# Minimum interlayer thickness set by evanescent gap states

## Result and conventions

An interlayer of thickness $t$ fills $0<z<t$ between two neighbouring layers. At energy $E$ in the gap of the interlayer it has no propagating states of its own. States of a neighbour at the same energy continue into the interlayer as decaying tails. The result is the smallest thickness at which both tails can be weak at one common plane.

The conventions are these.

- $\phi$ is the depth of $E$ below the conduction edge of the interlayer, and $E_g$ is its gap, so $0<\phi<E_g$. The zero of energy is the conduction edge, hence $E=-\phi$.
- $m$ is the effective mass at the conduction edge.
- $\kappa$ is the decay constant of the amplitude. The density is the squared amplitude and decays with $2\kappa$.
- $f$, with $0<f<1$, is the fraction of its own face value to which each tail must fall.
- Each tail is calculated as if the interlayer continued without end. The criterion is that some plane exists at which both tails are at or below $f$.

The result is

$$t_{\min}=\frac{\ln(1/f)}{\kappa},\qquad \kappa^2=\frac{2m}{\hbar^2}\,\phi\left(1-\frac{\phi}{E_g}\right).$$

The second formula is the Franz two-band relation. At $t=t_{\min}$ the common plane is the midplane, and each tail has the fraction $f$ there.

The first derivation solves a differential equation for a two-component wave. The second eliminates the sites of a chain one by one and obtains the density of states from a Green function.

## Derivation 1: two-component wave equation

### The decay constant

Let $u(z)$ be the envelope of the conduction-edge function and $v(z)$ that of the valence-edge function. The two edge functions are orthonormal over a cell and are coupled in first order in the wavevector $k$ along $z$, with a real coupling $P$. The wavevector in the plane of the film is zero. The Hamiltonian is

$$H(k)=\begin{pmatrix}0&Pk\\Pk&-E_g\end{pmatrix}.$$

Its eigenvalues obey $E(E+E_g)=P^2k^2$, so the bands are

$$E_\pm(k)=-\frac{E_g}{2}\pm\sqrt{\frac{E_g^2}{4}+P^2k^2}.$$

Expansion of the upper band for small $k$ gives $E_+\approx P^2k^2/E_g$. The effective mass is defined by $E_+\approx\hbar^2k^2/(2m)$, and therefore

$$P^2=\frac{\hbar^2E_g}{2m}.$$

The lower band is the mirror image of the upper one about midgap, so the valence edge has the same mass in magnitude.

In real space $k$ becomes $-i\,d/dz$. With $E=-\phi$ the two rows of $H\psi=E\psi$ read

$$\phi\,u=iP\,\frac{dv}{dz},\qquad (E_g-\phi)\,v=-iP\,\frac{du}{dz}.$$

The second row gives $v=-iPu'/(E_g-\phi)$. Inserted into the first row, this gives

$$\frac{d^2u}{dz^2}=\frac{\phi(E_g-\phi)}{P^2}\,u.$$

The coefficient is positive throughout the gap. With the value of $P^2$ it becomes

$$\kappa^2=\frac{2m}{\hbar^2E_g}\,\phi(E_g-\phi)=\frac{2m}{\hbar^2}\,\phi\left(1-\frac{\phi}{E_g}\right).$$

### The density of one tail

For a neighbour at $z<0$ and an interlayer continued to large $z$, the bounded solution is $u=u_0e^{-\kappa z}$. The second component follows from the row for $v$:

$$v=\frac{iP\kappa}{E_g-\phi}\,u_0e^{-\kappa z}.$$

Since $P^2\kappa^2=\phi(E_g-\phi)$, the ratio of the two densities is $|v|^2/|u|^2=\phi/(E_g-\phi)$ at every $z$. The cell-averaged density is the sum of both:

$$n(z)=|u|^2+|v|^2=|u_0|^2\,\frac{E_g}{E_g-\phi}\,e^{-2\kappa z}.$$

The amplitude $u_0$ depends on the state of the neighbour and on the matching at the face, but $\kappa$ depends on $E$ and the interlayer alone. A sum over all neighbour states at energy $E$ therefore keeps the factor $e^{-2\kappa z}$. Relative to the face value, the tail from the left is $e^{-2\kappa z}$, and the tail from the right is $e^{-2\kappa(t-z)}$.

### Two tails in one film

The left tail is at or below $f$ where

$$z\ge\ell,\qquad \ell=\frac{\ln(1/f)}{2\kappa}.$$

The right tail is at or below $f$ where $t-z\ge\ell$, that is, where $z\le t-\ell$. The two ranges share a plane if and only if $\ell\le t-\ell$. Hence $t\ge2\ell$, and

$$t_{\min}=2\ell=\frac{\ln(1/f)}{\kappa}.$$

The factor 2 in the density exponent has cancelled against the two sides of the film. At $t=t_{\min}$ the shared range shrinks to the plane $z=t/2$.

## Derivation 2: elimination of sites in a chain

### The chain and its mass

The interlayer is now a chain of sites with spacing $d$. Sites of type A have energy $0$, sites of type B have energy $-E_g$, and the two types alternate. Neighbouring sites are coupled by a real hopping energy $\tau$, and the site orbitals are orthonormal. Write

$$a=E,\qquad b=E+E_g .$$

In the bulk, each amplitude obeys $a\psi_n=\tau(\psi_{n-1}+\psi_{n+1})$ on an A site and the same equation with $b$ on a B site. Applying both equations in turn gives

$$\psi_{n+2}+2\psi_n+\psi_{n-2}=\frac{ab}{\tau^2}\,\psi_n .$$

A propagating wave has $\psi_{n+2}=-e^{2iqd}\psi_n$ with real $q$, where $q$ is counted from the band edge. The left side is then $(2-2\cos2qd)\,\psi_n$, so

$$E(E+E_g)=4\tau^2\sin^2(qd).$$

At $q=0$ this yields the energies $0$ and $-E_g$, so $E_g$ is the gap. For small $q$ the upper band is $E\approx4\tau^2d^2q^2/E_g$. Comparison with $\hbar^2q^2/(2m)$ fixes the hopping energy:

$$\tau^2=\frac{\hbar^2E_g}{8md^2}.$$

### Elimination of the far sites

Let $g_A$ be the Green function at the first site of a semi-infinite chain that starts with an A site, and $g_B$ the same for a start with B. Removing the first site leaves a semi-infinite chain of the other kind. Block inversion of $E-H$ gives

$$g_A=\frac{1}{a-\tau^2g_B},\qquad g_B=\frac{1}{b-\tau^2g_A}.$$

The same inversion relates neighbouring elements of the first column of the Green function. If site $n+1$ is of type B, then $G_{n+1,1}=g_B\tau\,G_{n,1}$, and the next step brings the factor $g_A\tau$. Over two sites the column is multiplied by

$$\lambda=\tau^2g_Ag_B .$$

Multiplying out the two fractions gives $a g_A=1+\lambda$ and $b g_B=1+\lambda$. Their product is

$$ab\,\lambda=\tau^2(1+\lambda)^2 .$$

In the gap $ab=-\phi(E_g-\phi)$ is negative, so $\lambda$ is negative as well. Set $\lambda=-\mu$. Then

$$\frac{(1-\mu)^2}{\mu}=\frac{\phi(E_g-\phi)}{\tau^2}.$$

The two roots are positive and reciprocal to each other, and neither equals 1 because the right side is positive. For an energy with a small positive imaginary part the column is square summable, which requires $|\lambda|<1$. As the imaginary part goes to zero the roots stay apart, so the root with $\mu<1$ is the one that remains.

Define $\kappa_d$ by $\mu=e^{-2\kappa_dd}$. The left side becomes $4\sinh^2(\kappa_dd)$. With the value of $\tau^2$ this gives

$$\sinh(\kappa_dd)=\kappa d,\qquad \kappa^2=\frac{2m}{\hbar^2}\,\phi\left(1-\frac{\phi}{E_g}\right).$$

For $d\to0$ at fixed $m$, $E_g$ and $\phi$, the limit is $\kappa_d\to\kappa$. The Franz relation has appeared without a wave equation in continuous space.

### The density of states

A neighbour is attached to site 1. Eliminating its sites leaves a complex energy $\Sigma$ on site 1. The neighbour has a continuum of states at $E$, coupled to site 1, so $\Gamma=-2\,\mathrm{Im}\,\Sigma$ is positive. With $|1\rangle$ as the orbital of site 1,

$$G^{-1}=E-H-\Sigma\,|1\rangle\langle1| .$$

The difference between $G$ and its adjoint is

$$i(G-G^\dagger)=iG\left[(G^\dagger)^{-1}-G^{-1}\right]G^\dagger=\Gamma\,G|1\rangle\langle1|G^\dagger .$$

The diagonal elements of the left side are $2\pi$ times the local density of states. Hence

$$\rho_n=\frac{\Gamma}{2\pi}\,|G_{n,1}|^2 .$$

The energy $\Sigma$ changes $G_{1,1}$, but it does not enter $g_A$ and $g_B$ of the sites further in. The factor $\lambda$ per two sites therefore stands, and

$$\frac{\rho_{n+2}}{\rho_n}=\mu^2=e^{-4\kappa_dd}.$$

Two sites cover the distance $2d$, so the density falls as $e^{-2\kappa_dz}$ from cell to cell. The equation for $\lambda$ is symmetric in $a$ and $b$. A tail that enters from the other end, where the first site may be of the other type, has the same factor.

### A product in place of two depths

Let the film have $N$ cells of two sites, numbered $j=0,\dots,N-1$. The end cells are a distance $t=2(N-1)d$ apart. Relative to its own end cell, the left tail in cell $j$ is $p_L=\mu^{2j}$, and the right tail is $p_R=\mu^{2(N-1-j)}$. Their product is the same in every cell:

$$p_Lp_R=\mu^{2(N-1)}=e^{-2\kappa_dt}.$$

If both fractions are at most $f$ in some cell, the product is at most $f^2$. This gives the necessary condition

$$t\ge\frac{\ln(1/f)}{\kappa_d}.$$

For odd $N$ there is a middle cell with $p_L=p_R=e^{-\kappa_dt}$, so the condition is also sufficient. As $d\to0$ the cells become dense, $\kappa_d$ goes to $\kappa$, and the smallest thickness becomes

$$t_{\min}=\frac{\ln(1/f)}{\kappa}.$$

## An SiO₂ interlayer under HfO₂ as a model

The following numbers belong to a model of the stack silicon, SiO₂ interlayer, HfO₂. The interlayer has an assumed gap of 9 eV and an assumed edge mass of 0.5 electron masses. The conduction edge of the silicon lies an assumed 3 eV below that of the interlayer. The conduction edge of the HfO₂ lies an assumed 1.5 eV below that of the interlayer. The required fraction is $f=$ 0.03.

The number of tails depends on the energy.

1. **Energy at the silicon conduction edge.** This energy is below the conduction edge of the HfO₂, and the model places it in the HfO₂ gap. The HfO₂ then sends in no tail from propagating states of its own. The silicon tail alone has to fall to $f$ within the interlayer, which takes the single depth $\ell=\ln(1/f)/(2\kappa)$.
2. **Energy inside the HfO₂ conduction band.** Take $\phi=$ 1.4 eV, with states at this energy in the silicon as well. Both neighbours send in tails, and the interlayer needs $t_{\min}=2\ell$.
3. **Reference film between two silicon layers.** At the silicon conduction edge both sides send in tails, and the film again needs $2\ell$.

| Case | $\phi$ (eV) | Tails | $\kappa$ (nm⁻¹) | Required thickness (nm) |
|---|---|---|---|---|
| 1, silicon edge, HfO₂ above | 3 | one | 5.12 | 0.342 |
| 2, inside the HfO₂ band | 1.4 | two | 3.94 | 0.890 |
| 3, silicon on both sides | 3 | two | 5.12 | 0.684 |

For case 3 the steps are $\ln(1/f)=$ 3.51, then $\phi(1-\phi/E_g)=$ 2 eV, then $\kappa=$ 5.12 nm⁻¹, and finally the quotient 0.684 nm.

Case 2 needs a thicker interlayer than case 3 because its energy is closer to the conduction edge, where $\kappa$ is smaller.

## Consequences of the formula

**The energy has to be stated.** For $\phi\to0$ the decay constant goes to zero as $\sqrt{2m\phi}/\hbar$, and $t_{\min}$ grows without bound. A requirement over a range of energies is set by the energy with the smallest $\kappa$ in that range.

**Midgap gives the lower bound.** The product $\phi(1-\phi/E_g)$ is largest at $\phi=E_g/2$, where it equals $E_g/4$. Hence, at any energy in the gap,

$$t_{\min}\ge\hbar\,\ln(1/f)\,\sqrt{\frac{2}{mE_g}} .$$

For the model interlayer this bound is 0.645 nm.

**The valence band lengthens the tail.** Without the factor $1-\phi/E_g$ the decay constant would be $\sqrt{2m\phi}/\hbar$, as for a single parabolic band. The two-band thickness is larger than the one-band thickness by the factor $(1-\phi/E_g)^{-1/2}$. In case 3 the one-band value is 0.559 nm, against 0.684 nm.

The two-band thickness is compared with the one-band thickness as $\phi$ varies across the gap, with $E_g=$ 9 eV, a mass of 0.5 electron masses and $f=$ 0.03 held fixed. The two nearly agree close to the conduction edge and separate with depth. The one-band value keeps falling, whereas the two-band value reaches its lower bound at midgap and rises again towards the valence edge.

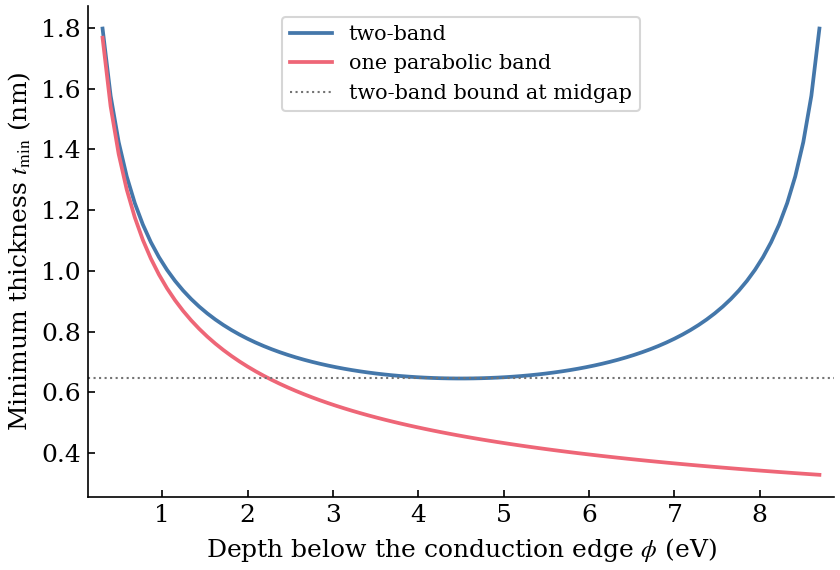

**A stricter fraction costs a fixed thickness.** Dividing $f$ by ten adds $\ln(10)/\kappa$. In case 3 this is 0.449 nm.

**A limit on the sum is a different criterion.** Let both tails have the same face density. The sum of the two fractions is $e^{-2\kappa z}+e^{-2\kappa(t-z)}$, whose minimum over $z$ is $2e^{-\kappa t}$ at the midplane. At $t_{\min}$ the sum is therefore $2f$ there. If the sum itself must fall to $f$, the thickness is $\ln(2/f)/\kappa$, which is 0.820 nm in case 3.

## What each route assumes

### Shared premises

Both routes treat one energy at a time, with no change of energy inside the film. The band edges are flat, so $\phi$ does not depend on $z$. The motion is along $z$ alone. Two levels per cell represent the interlayer, and the conduction and valence edges have equal masses in magnitude. Each tail is calculated for an interlayer without a far face, and the densities from the two sides are treated separately.

### Derivation 1

The first route assumes smooth envelopes and a coupling linear in $k$ throughout the gap. It needs a bounded solution, but no value for the amplitude at the face.

It also permits an estimate of what the far face does to a tail. Let the neighbour there obey an equation of the same two-component form, with a propagating wave at $E$ and a continuous ratio $v/u$. For real $k$ the ratio in the neighbour is a real number $\beta$. In the film, let $r$ be the ratio of the growing to the decaying part of $u$ at $z=t$, and let $\alpha=\sqrt{\phi/(E_g-\phi)}$. Continuity requires

$$i\alpha\,\frac{1-r}{1+r}=\beta,\qquad r=\frac{i\alpha-\beta}{i\alpha+\beta},\qquad |r|=1 .$$

At the midplane the growing part of $u$ is $re^{-\kappa t}$ times the decaying part, which is $rf$ at $t_{\min}$. With $r=e^{i\theta}$, and with the opposite sign of the growing part in $v$, the density there changes by the factor

$$1+f^2+2f\left(1-\frac{2\phi}{E_g}\right)\cos\theta .$$

This factor lies between $(1-f)^2$ and $(1+f)^2$. For the chosen $f$ the bounds are 0.941 and 1.06.

### Derivation 2

The second route assumes orthonormal site orbitals, equal hopping between nearest neighbours, and a neighbour layer that couples to the end site. The neighbour enters through $\Sigma$ alone, and any $\Sigma$ with $\Gamma>0$ and finite $G_{1,1}$ gives the same decay. No matching of waves at the face is needed.

The Franz relation follows in the limit $\kappa d\to0$. At finite spacing the decay constant is

$$\kappa_d=\frac{\operatorname{arsinh}(\kappa d)}{d}<\kappa ,$$

since $\operatorname{arsinh}x<x$ for $x>0$. The chain therefore needs a thicker film than the continuous model with the same $m$, $E_g$ and $\phi$. With an assumed site spacing of 0.15 nm, the bound $\ln(1/f)/\kappa_d$ for case 3 is 0.743 nm, against 0.684 nm in the continuous limit.